Appendix. Multi-ion potentials of model generalised pseudopotential theory, worked out on the bcc tetrahedron

1. Premises and conventions

Each site carries five d orbitals at energy ε_d. Each orbital is coupled to a wide band of constant density, and this coupling acts separately at each site. It adds the constant self-energy −iΓ to every d level. Electrons do not interact, the temperature is zero, and the chemical potential μ is held fixed. Pair forces that come from the s and p electrons are not part of the model.

The hopping block between sites i and j at distance r is t f(r) h_ij, with t > 0 and f(r) = (r₁/r)⁵, where r₁ is the nearest-neighbour distance. In a frame with its axis along the bond, h is diagonal in the magnetic quantum number m. Its canonical entries are −6 for m = 0 (σ), 4 for m = ±1 (π) and −1 for m = ±2 (δ). Hence

S₂ = Tr h² = 70, S₄ = Tr h⁴ = 1810, Tr h = 0.

For a bond along the unit vector u, m becomes the operator u·L, with L the angular momentum for l = 2 in units of ħ. An even polynomial through the three entries gives

h(u) = −6 + a (u·L)² + b (u·L)⁴,

where a + b = 10 and 4a + 16b = 5, so a = 155/12 and b = -35/12. In real orbitals h(u) is real and symmetric, and h(−u) = h(u).

2. Energy as a series in the hopping

Let H be the full hopping matrix, with zero diagonal blocks, and let ζ = E − ε_d + iΓ. With both spins counted, hopping changes the number of states below E by

ΔN(E) = −(2/π) Im Tr ln(1 − H/ζ).

The grand potential changes by ΔΩ = −∫ ΔN(E) dE, taken from −∞ to μ. If every eigenvalue of H is smaller in magnitude than Γ, the logarithm can be expanded at each E, since |ζ| ≥ Γ. Write μ − ε_d + iΓ = ρ exp(iφ), with 0 < φ < π. The first-order term vanishes because Tr H = 0. The integral of ζ⁻ⁿ is −(ρ exp(iφ))¹⁻ⁿ/(n − 1), which gives

ΔΩ = −Σ Kₙ Tr Hⁿ, n = 2, 3, 4, …

Kₙ = 2 sin[(n − 1)φ] / [π n(n − 1) ρⁿ⁻¹].

Without hopping, the number of d electrons per site is n_d = 10(1 − φ/π). This fixes φ, and ρ = Γ/sin φ.

3. From traces to potentials

Tr Hⁿ is a sum over closed walks of n hops. Sorting the walks by the number of different sites they visit gives the potentials.

• Two sites: each pair has 2 walks of two hops and 2 walks of four hops.
• Three sites, three hops: each triangle has 3 starting points and 2 directions, hence 6 walks of equal trace.
• Three sites, four hops: the walk goes out and back along two bonds that share a centre. Each centre with its two bonds has 4 such walks.
• Four sites, four hops: each ring has 4 starting points and 2 directions, hence 8 walks. Four sites form 3 different rings.

Cut after n = 4, the energy is a sum of v₂ over pairs, v₃ over triplets and v₄ over quadruplets:

v₂ = v_a f⁴ − v_b f²

v₃ = v_c f₁₂f₂₃f₃₁ Tr(h₁₂h₂₃h₃₁) + v_d [f₁₂²f₁₃² Tr(h₁₂²h₁₃²) + the same for centres 2 and 3]

v₄ = v_e [f₁₂f₂₃f₃₄f₄₁ Tr(h₁₂h₂₃h₃₄h₄₁) + the other two rings]

with the coefficients

v_a = −2K₄S₄t⁴, v_b = 2K₂S₂t², v_c = −6K₃t³, v_d = −4K₄t⁴, v_e = −8K₄t⁴.

Since sin φ > 0, v_b is positive at every partial filling. The coefficients v_a, v_d and v_e are positive when sin 3φ < 0, that is for 10/3 < n_d < 20/3. The coefficient v_c is positive for n_d < 5, zero at n_d = 5 and negative for n_d > 5.

4. The angular function of two bonds

Diagonal matrices that are even in m are spanned by three orthonormal ones. For m = −2, …, 2 their entries are

E₀ = (1, 1, 1, 1, 1)/√5
E₂ = (2, −1, −2, −1, 2)/√14
E₄ = (1, −4, 6, −4, 1)/√70

They are the axial components of tensor operators of rank 0, 2 and 4. The addition theorem therefore gives Tr[E_k(u)E_k′(v)] = δ_kk′ P_k(cos θ), where θ is the angle between u and v and P_k is a Legendre polynomial. The canonical h is −√70 E₄, of pure rank 4, so Tr(h₁₂h₁₃) = S₂P₄(cos θ).

The square h² has the entries (1, 16, 36, 16, 1) and contains all three ranks. With A_k = [Tr(h²E_k)]²,

L(θ) = Tr(h₁₂²h₁₃²) = A₀ + A₂P₂(cos θ) + A₄P₄(cos θ),

where A₀ = 980, A₂ = 714.29 and A₄ = 115.71. In powers of the cosine,

L(θ) = 666.25 + 637.50 cos²θ + 506.25 cos⁴θ.

This is an even quartic. At θ = 0 it equals S₄. All its coefficients are positive, so L is smallest at a right angle. For v_d > 0 the contribution of one centre to the v_d term, at fixed lengths of its two bonds, is thus smallest when they are at right angles.

5. The smallest bcc cluster with every term

A four-site ring needs four sites. In a model of bcc Mo, take the tetrahedron with cube edge 1 and

site 1 = (0, 0, 0), site 2 = (1, 0, 0), site 3 = (½, ½, ½), site 4 = (½, ½, −½).

Bonds 13, 14, 23 and 24 join nearest neighbours and have f = 1. Bonds 12 and 34 join second neighbours and have f = g = (√3/2)⁵ = 0.4871. The matrix H has 20 rows.

In the basis (xy, yz, zx, x²−y², 3z²−r²), the matrix along [111] follows from h(u):

9h[111] =
(−14, −20, −20, 0, −10√3)
(−20, −14, −20, −15, 5√3)
(−20, −20, −14, 15, 5√3)
(0, −15, 15, 21, 0)
(−10√3, 5√3, 5√3, 0, 21)

Reflections give the other three nearest-neighbour matrices. For example, x → −x reverses the signs of xy and zx. Along [001], h is diagonal with entries (−1, 4, 4, −1, −6). Along [100] it has the value −6 on 3x²−r², 4 on xy and zx, and −1 on yz and y²−z².

All four triangles are congruent, each with two nearest-neighbour edges and one second-neighbour edge. Multiplying the matrices gives

• triangle trace: T = Tr(h₁₂h₂₃h₃₁) = -1355/27
• two nearest-neighbour bonds, cos²θ = 1/9: L₁ = 2230/3
• one bond of each kind, cos²θ = 1/3: L₂ = 935
• ring 1-3-2-4, four nearest-neighbour bonds: R₁ = 169810/9⁴
• rings 1-2-3-4 and 1-2-4-3, two bonds of each kind: R₂ = 57865/(4·9²)

The walk counts then yield the traces in closed form:

Tr H² = 2S₂(4 + 2g²) t²

Tr H³ = 24gT t³

Tr H⁴ = [2S₄(4 + 2g⁴) + 16(L₁ + 2g²L₂) + 8(R₁ + 2g²R₂)] t⁴

6. Numbers

The assumed parameters are t = 0.1 eV, Γ = 2 eV and n_d = 4.5. The energies below belong to this model and are not measured properties of molybdenum. The filling gives φ = 0.55π and ρ = 2.02 eV.

The largest magnitude among the eigenvalues of h is 6, and every site has two nearest neighbours and one second neighbour in the cluster. No eigenvalue of H can therefore exceed 6t(2 + g) = 1.49 eV in magnitude. This is below Γ, so the series converges.

The coefficients are

v_a = 2.06 meV
v_b = 217 meV
v_c = 0.0480 meV
v_d = 0.00228 meV
v_e = 0.00455 meV

The energy of the tetrahedron is made up as follows.

Term | Closed form | Energy (meV)
Pairs, second order | −v_b(4 + 2g²) | -972.62
Pairs, fourth order | v_a(4 + 2g⁴) | 8.48
Triangles, third order | 4v_c gT | -4.69
Triangles, fourth order | 4v_d(L₁ + 2g²L₂) | 10.81
Rings, fourth order | v_e(R₁ + 2g²R₂) | 0.50
Sum | v₂ + v₃ + v₄ over the cluster | -957.52

7. Comparison with the general statement

Diagonalising the 20-row matrix gives eigenvalues λᵢ whose power sums of order 2, 3 and 4 equal the three closed-form traces. The potentials therefore reproduce the energy through fourth order exactly: no walk is missed and none is counted twice.

The unexpanded energy also has a closed form. With x = μ − ε_d = Γ cot φ and Σλᵢ = 0, integrating the logarithm gives

ΔΩ = (2/π) Σᵢ { (Γ/2) ln[((x − λᵢ)² + Γ²)/ρ²] + (x − λᵢ)[arctan(x/Γ) − arctan((x − λᵢ)/Γ)] }.

For the tetrahedron this is -957.98 meV. It differs from the sum of the potentials by -0.46 meV, which is less than one percent of the total. The difference is the sum of all terms from fifth order on.

Cutting the series after n = 4 can be tested in the same way at other fillings: the plot shows the tetrahedron's energy without its second-order part against n_d, with t = 0.1 eV and Γ = 2 eV held fixed. The third-order term alone changes sign at n_d = 5 and misses the rise of the unexpanded energy around half filling. With the fourth-order terms added, the sum follows the unexpanded curve closely.

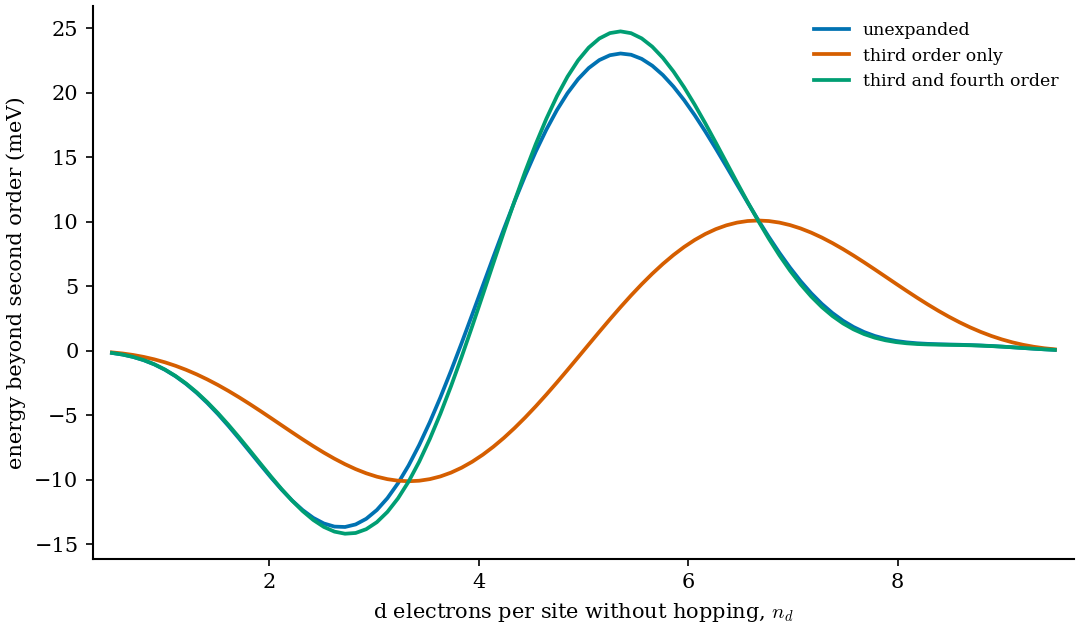

For any set of sites with this hopping, the same walk counts hold and the same five coefficients apply. At fixed μ, Γ and t, a different arrangement changes the distances in f and the angles in the traces, while v_a to v_e keep their values.